# Thermal strain of a wafer heated by the exposure dose

## Statement

A scanner exposes a field on a wafer of thickness $t$ with the dose $D$, the incident energy per area. The fraction $A$ of this energy is turned into heat in the wafer. If the field keeps this heat, its mean temperature rise is

$$\Delta T=\frac{A D}{\rho c\,t},$$

and if the field is free to expand, its mean in-plane strain is

$$\varepsilon=\alpha\,\Delta T=\frac{\alpha A D}{\rho c\,t}.$$

Here $\rho$ is the density, $c$ the specific heat per mass and $\alpha$ the coefficient of linear expansion. Once the temperature within the field has evened out, both values hold at every point of it.

At fixed dose the strain does not depend on the scan speed $v$. At fixed pulse fluence, pulse rate and slit width, the dose varies as $1/v$, and so does the strain.

## Conventions and premises

Time is $\tau$, and $\theta(\mathbf r,\tau)$ is the temperature rise above the uniform temperature before exposure. Expansion counts as positive strain. A bar denotes the mean over the volume of the field. Repeated indices are summed.

1. **Geometry.** The field is a rectangular plate with sides $a$ and $b$, area $S=ab$, thickness $t$ and volume $V=St$. The scan runs along $b$, the $y$ direction.
2. **Exposure.** The slit has width $w$ along the scan and a uniform fluence $F$ per pulse. Pulses come at the rate $f$, and $N=wf/v$ is an integer. The slit passes completely over every point of the field, and light outside the field is blocked.
3. **Heat.** The same fraction $A$ of each pulse becomes heat in the field. No heat crosses the faces or edges of the field. The quantities $\rho$, $c$ and the thermal conductivity $k$ are constant, and deformation does not contribute to the heat balance.
4. **Elasticity.** Strains are small, and the stiffness $C_{ijkl}$ is uniform and positive definite. The crystal is cubic, so its thermal expansion is isotropic with constant $\alpha$.
5. **Free field.** Neither the chuck nor the surrounding wafer exerts forces on the field. Body forces are absent, and the field is in mechanical equilibrium at each instant.

## Proof

### Step 1: dose delivered by the scan

Number the pulses by integers $n$. At pulse $n$ the slit covers the positions $y$ with

$$0\le y-\frac{nv}{f}<w .$$

Multiplication by $f/v$ turns this into a condition on $n$:

$$\frac{yf}{v}-N<n\le\frac{yf}{v}.$$

This is a half-open interval of integer length $N$, so it contains exactly $N$ integers, whatever the value of $y$. Every point therefore receives $N$ pulses, and

$$D=NF=\frac{Fwf}{v}.$$

The dose is uniform over the field.

### Step 2: mean temperature rise

Let $q(\mathbf r,\tau)$ be the heat released per volume and time. The heat equation is

$$\rho c\,\frac{\partial\theta}{\partial\tau}=k\nabla^2\theta+q .$$

Integrate it over the field. By the divergence theorem the conduction term becomes

$$\int_V k\nabla^2\theta\,dV=\oint k\,\mathbf n\cdot\nabla\theta\,dS=0,$$

because no heat crosses the boundary. What remains is

$$\rho c V\,\frac{d\bar\theta}{d\tau}=\int_V q\,dV .$$

Now integrate over the whole exposure, starting from $\bar\theta=0$. The right side becomes the total heat released. Since each area element receives the energy $D\,dS$, this heat is $ADS$. Hence

$$\rho c\,S t\,\bar\theta=A D S,\qquad \bar\theta=\frac{AD}{\rho c\,t}=\Delta T .$$

The depth at which the light is absorbed has dropped out, and so has the order in which the parts of the field are exposed.

### Step 3: evening out of the temperature

After the last pulse $q=0$. With the origin at a corner of the field, the temperature can be expanded in the functions

$$\cos\frac{l\pi x}{a}\,\cos\frac{m\pi y}{b}\,\cos\frac{p\pi z}{t},\qquad l,m,p=0,1,2,\dots,$$

whose normal derivatives vanish on all faces. Inserting one of them into the heat equation shows that its amplitude varies as $e^{-\gamma\tau}$, with

$$\gamma=\frac{k\pi^2}{\rho c}\left(\frac{l^2}{a^2}+\frac{m^2}{b^2}+\frac{p^2}{t^2}\right).$$

The term with $l=m=p=0$ is the mean, and its rate is zero. Every other term has $\gamma>0$ and decays. The temperature rise therefore tends to $\Delta T$ at every point.

### Step 4: mean stress of a free field

Mechanical equilibrium without body forces means $\partial_j\sigma_{ij}=0$. The product rule then gives

$$\partial_j(x_k\sigma_{ij})=\sigma_{ik}+x_k\,\partial_j\sigma_{ij}=\sigma_{ik}.$$

Integration over the field and the divergence theorem yield

$$\int_V\sigma_{ik}\,dV=\oint x_k\,\sigma_{ij}n_j\,dS=0,$$

since the surface force per area $\sigma_{ij}n_j$ vanishes on a free boundary. Each component of the mean stress is zero, even while uneven heating causes local stresses.

### Step 5: mean strain

The stress follows from the part of the strain that exceeds free thermal expansion:

$$\sigma_{ij}=C_{ijkl}\left(\varepsilon_{kl}-\alpha\theta\,\delta_{kl}\right).$$

Take the mean over the field. The stiffness is uniform and can be taken out of the integral, so by Step 4

$$0=C_{ijkl}\left(\bar\varepsilon_{kl}-\alpha\bar\theta\,\delta_{kl}\right).$$

A positive definite stiffness gives zero stress for zero elastic strain alone. The bracket therefore vanishes, and

$$\bar\varepsilon_{xx}=\bar\varepsilon_{yy}=\alpha\bar\theta=\frac{\alpha AD}{\rho c\,t}.$$

To relate this mean to a length, write $\varepsilon_{yy}=\partial u_y/\partial y$ with the displacement $u_y$ and integrate along the scan:

$$\bar\varepsilon_{yy}=\frac{1}{b}\,\frac{1}{at}\int_0^a\!\!\int_0^t\left[u_y(b)-u_y(0)\right]dz\,dx .$$

The field length thus grows by $\varepsilon b$, averaged over the two end faces.

When the temperature has become uniform, the displacement $\mathbf u=\alpha\,\Delta T\,\mathbf r$ gives zero stress everywhere and satisfies all conditions of the free field. By the uniqueness theorem of linear elasticity it is the solution up to a rigid motion. The strain then equals $\varepsilon$ at every point.

### Step 6: dependence on scan speed

The result contains the exposure through $D$ and $A$. If $D$ is held fixed while $v$ changes, with $A$ unchanged as premised, the strain stays the same. By Step 1 this requires the product $Fwf$ to change in proportion to $v$.

If $F$, $w$ and $f$ are held fixed instead, inserting $D=Fwf/v$ gives

$$\varepsilon=\frac{\alpha A F w f}{\rho c\,t\,v},$$

for speeds at which $N$ is an integer. Doubling the speed then halves both the dose and the strain. This completes the proof.

## Numerical illustration: a model GaAs wafer in KrF exposure

The exposure has a wavelength of 248 nm and a dose of 30 mJ/cm². The wafer is 0.6 mm thick, and the field is 33 mm long in the scan direction. The thermal data are assumed parameters of the model: $A$ = 0.5, $\rho$ = 5 g/cm³, $c$ = 0.3 J/(g K) and $\alpha$ = 6 × 10⁻⁶ K⁻¹. The results below are therefore those of the model wafer.

**Pulses.** A slit width of 8 mm, a pulse rate of 4000 s⁻¹ and a scan speed of 320 mm/s give $N$ = 100 pulses at each point. The fluence per pulse is $F=D/N$ = 0.300 mJ/cm².

**Temperature and strain.** The heat kept per area is $AD$ = 15 mJ/cm², and the heat capacity per area is $\rho ct$ = 90 mJ/(cm² K). Their quotient is the temperature rise

$\Delta T$ = 0.167 K.

Multiplication by $\alpha$ gives the free in-plane strain

$\varepsilon$ = 1.00 × 10⁻⁶.

The field length grows by $\varepsilon b$ = 33 nm. At twice the scan speed and the same pulse fluence, the dose falls to 15 mJ/cm² and the strain to 5.00 × 10⁻⁷. At twice the speed and twice the pulse fluence, the dose and the strain keep their first values.

Step 6 is shown here for the model wafer as the strain against the scan speed, once at the fixed pulse fluence 0.300 mJ/cm², with slit width 8 mm and pulse rate 4000 s⁻¹, and once at the fixed dose 30 mJ/cm². The first curve falls as $1/v$ and applies at the speeds for which $N$ is an integer, while the second is level. They cross at 320 mm/s, where the fixed pulse fluence delivers just this dose.

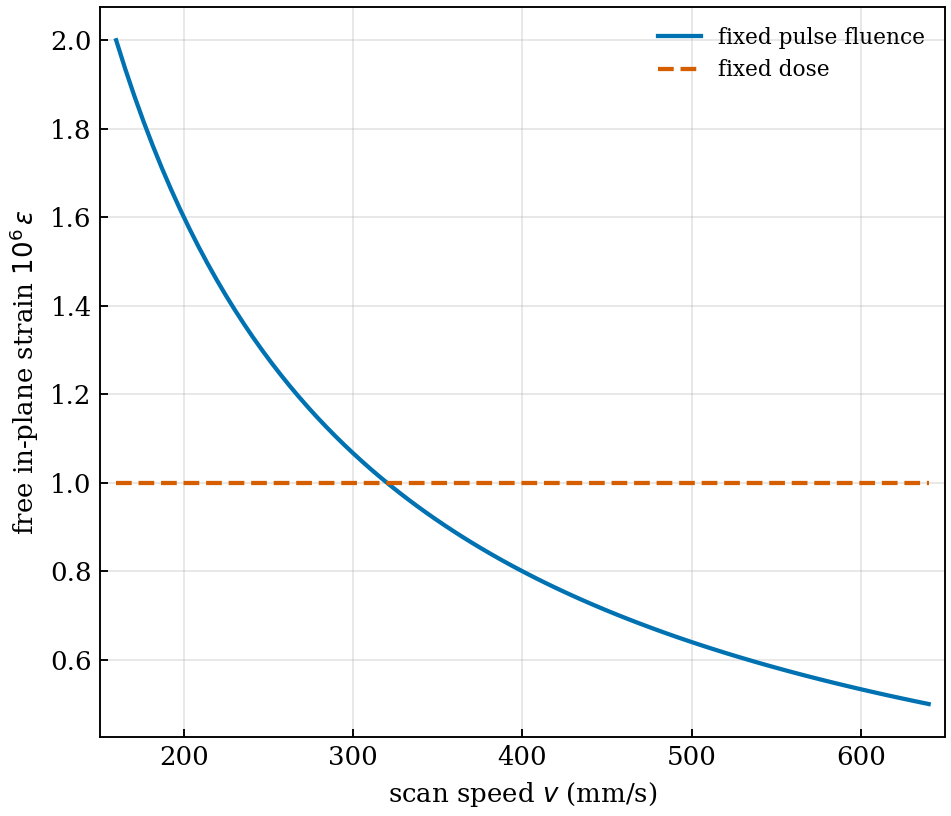

**Energy lost as light.** The value of $A$ above assumes that all absorbed energy becomes heat. Suppose instead that each absorbed photon creates one electron–hole pair, and that a fraction $\eta$ of the pairs emits a photon of the gap energy $E_g$ that leaves the wafer. Per absorbed photon of energy $E_\mathrm{ph}=hc_0/\lambda$, with the speed of light $c_0$ and the wavelength $\lambda$, the heat kept is $E_\mathrm{ph}-\eta E_g$. The fraction $A$ is then multiplied by

$$1-\eta\,\frac{E_g}{E_\mathrm{ph}} .$$

With $E_\mathrm{ph}$ = 5.00 eV and $E_g$ = 1.42 eV for GaAs at 300 K (compiled value, Wing 2021), this factor falls from 1 at $\eta=0$ to 0.716 at $\eta=1$. The strain of the model wafer accordingly lies between 7.16 × 10⁻⁷ and 1.00 × 10⁻⁶.